RESIDUAL-FUNCTION CALIBRATION OF THE PLANE OF INCIDENCE
Margin comments, worked on one set of readings

The problem. A model SiO₂ film on silicon has its thickness, wavelength and angle of incidence chosen to put Δ near π/2. A rotating-analyser ellipsometer records the detector signal as I = I₀(1 + a cos θ + b sin θ), where θ is twice the analyser encoder angle A′. The polariser encoder angle P is stepped by 1° close to the p direction. The readings are made for this exercise and rounded:

P = −2°:  a = 0.9817,  b = 0.0993
P = −1°:  a = 0.9848,  b = 0.1029
P = 0°:   a = 0.9862,  b = 0.1062
P = 1°:   a = 0.9856,  b = 0.1091
P = 2°:   a = 0.9829,  b = 0.1120

Each a and b carries an independent standard error σ = 0.0001, rounding included. Find the encoder angle Ps at which the polariser axis lies in the plane of incidence, the ac attenuation η, the analyser offset As, and the sample's ψ and Δ, with their standard errors.

[1] "The coefficients α and β": of which signal?
Azimuths are counted from p towards s, and rp/rs = tan ψ exp(iΔ). The polariser and analyser are ideal, and the sample is isotropic and does not depolarise. Write φ = P − Ps, t = tan ψ and T = tan φ. The fields after the sample are in the ratio Ep : Es = t exp(iΔ) : T. An analyser at true azimuth A passes |Ep cos A + Es sin A|², whose normalised Fourier coefficients are

α = (t² − T²)/(t² + T²),  β = 2tT cos Δ/(t² + T²).

The electronics multiply both by the same η, with 0 < η ≤ 1, and A = A′ − As. Hence (a, b) is the vector η(α, β) turned through twice As.

[2] "Form the residual": why before the analyser is calibrated?
A rotation preserves length, so a² + b² = η²(α² + β²), whatever As is. The residual R = 1 − a² − b² can therefore be formed from raw encoder data.

[3] "Near Ps the residual is a parabola": the missing algebra.
From [1],

1 − α² − β² = 4t²T² sin²Δ/(t² + T²)².

This is the squared circular component of the normalised Stokes vector. It vanishes at φ = 0, where the light on the sample is purely p-polarised and stays linear. Therefore

R = 1 − η² + 4η² t²T² sin²Δ/(t² + T²)²,

and to second order in φ, in radians,

R ≈ 1 − η² + 4η² sin²Δ cot²ψ (P − Ps)².

The position of the minimum gives Ps and its height gives η, provided sin Δ ≠ 0. If sin Δ = 0, R is flat and Ps drops out.

[4] "The minimum marks the p direction": why not s?
R also has a minimum at φ = π/2, where α = −1 instead of +1. Take it as known that |As| < π/4, so that the cosine of twice As is positive. Close to either minimum a then has the sign of α. All five a are positive, so this minimum is the p one.

[5] "Fit the parabola": closed formulas.
Let δ be the step in radians and u = P/δ the reading's index. Least squares for R = c₀ + c₁u + c₂u² gives

c₁ = ΣuR/10,  c₂ = Σ(u² − 2)R/14,  c₀ = ΣR/5 − 2c₂.

The data yield c₀ = 0.01618, c₁ = −0.001297 and c₂ = 0.001929. The minimum lies at u₀ = −c₁/(2c₂) = 0.336, with height Rmin = c₀ − c₁²/(4c₂) = 0.01596. Hence

Ps = u₀δ = 0.336°,  η = √(1 − Rmin) = 0.99199.

The fitted parabola has its minimum to the right of P = 0, at Ps = 0.336°. It is drawn against the polariser encoder angle P, with the residuals R of the five readings as points close to it. The horizontal line marks the minimum height Rmin = 1 − η², which gives the attenuation.

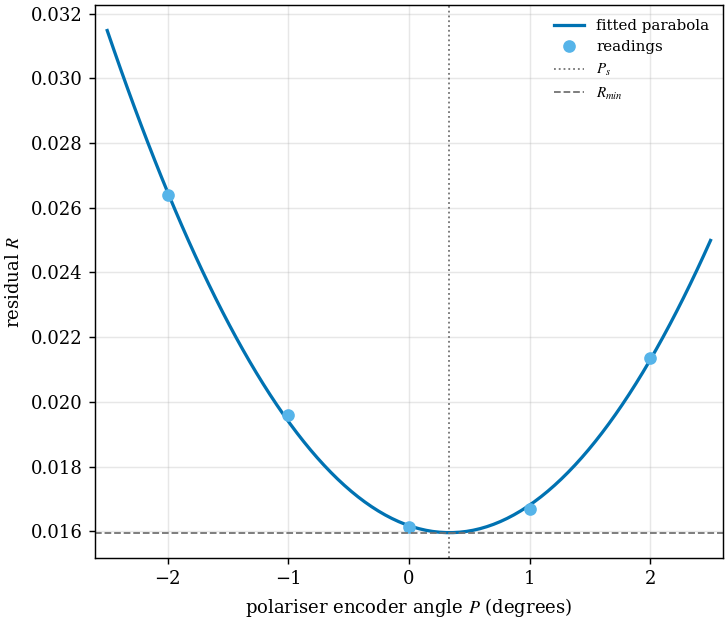

[6] "The sample parameters follow": what the curvature leaves open.
Comparing c₂ with [3] gives k = sin Δ cot ψ = √c₂/(2ηδ) = 1.268, with Δ taken between 0 and π. One number cannot fix two angles. The direction of the vector (a, b) supplies the second. Since a > 0, define χ = ½ arctan(b/a). To first order in φ,

χ ≈ As + cos Δ cot ψ (P − Ps).

The least-squares slope per step is g = Σuχ/10, so s = cos Δ cot ψ = g/δ = 0.0901. The offset is the fitted line's value at u₀, As = Σχ/5 + gu₀ = 3.101°. Then cot²ψ = k² + s² and cos Δ = s/√(k² + s²), which give

ψ = 38.18°,  Δ = 85.94°.

The data do not distinguish Δ from −Δ, because α and β contain Δ through cos Δ alone.

[7] "Errors in the data": from a and b to R and χ.
Differentiation gives δR = −2(a δa + b δb), the error along the vector (a, b). The error in χ comes from the component across it. With equal, independent errors in a and b, the two components are uncorrelated. Setting a² + b² to its leading value η²,

σ(R) = 2ησ,  σ(χ) = σ/(2η).

[8] "Errors in Ps and η": through the fit.
Write m = ΣR/5 = c₀ + 2c₂. In units of σ(R)², the variances of m, c₁, c₂ are 1/5, 1/10, 1/14, and their covariances vanish. The differentials are

δu₀ = −(δc₁ + 2u₀ δc₂)/(2c₂),
δRmin = δm + u₀ δc₁ + (u₀² − 2) δc₂,
δη = −δRmin/(2η).

Using c₂ = 4η²k²δ², they give

σ(Ps) = σ/(4ηk²δ) · √(1/10 + 2u₀²/7) = 0.019°,
σ(η) = σ √(1/5 + u₀²/10 + (u₀² − 2)²/14) = 6.8 × 10⁻⁵.

At fixed ψ, η, δ and u₀, σ(Ps) varies as 1/sin²Δ and is smallest at Δ = π/2. The error in η contains neither ψ nor Δ.

[9] "Errors in the remaining parameters".
An error in Ps enters As multiplied by s, which vanishes at Δ = π/2. With σ(u₀) = σ(Ps)/δ,

σ(As)² = σ(χ)²(1/5 + u₀²/10) + g²σ(u₀)²,

so σ(As) = 0.0021°.

For k, δk/k = δc₂/(2c₂) − δη/η. The two terms have standard errors 0.014 and 6.9 × 10⁻⁵, so the first is kept. For s, σ(s) = σ(χ)/(δ√10). Since s and k are the Cartesian components of a vector of length cot ψ and direction Δ,

δψ = −sin²ψ (cos Δ δs + sin Δ δk),
δΔ = tan ψ (cos Δ δk − sin Δ δs).

The errors of s and k are uncorrelated by [7], which gives σ(ψ) = 0.38° and σ(Δ) = 0.069°.

[10] "To second order": does the truncation matter here?
Put the inferred parameters into the full expressions of [1] and [3], generate error-free R and χ at the same five readings, and pass them through [5] and [6]. Ps returns shifted by −5.0 × 10⁻⁴°, η by −2.3 × 10⁻⁶, As by −8.8 × 10⁻⁵°, ψ by 0.055° and Δ by −0.017°. Each shift is less than half the corresponding standard error.

Answer.
Ps = 0.336° ± 0.019°
η = 0.99199 ± 0.00007
As = 3.101° ± 0.002°
ψ = 38.18° ± 0.38°
Δ = 85.94° ± 0.07°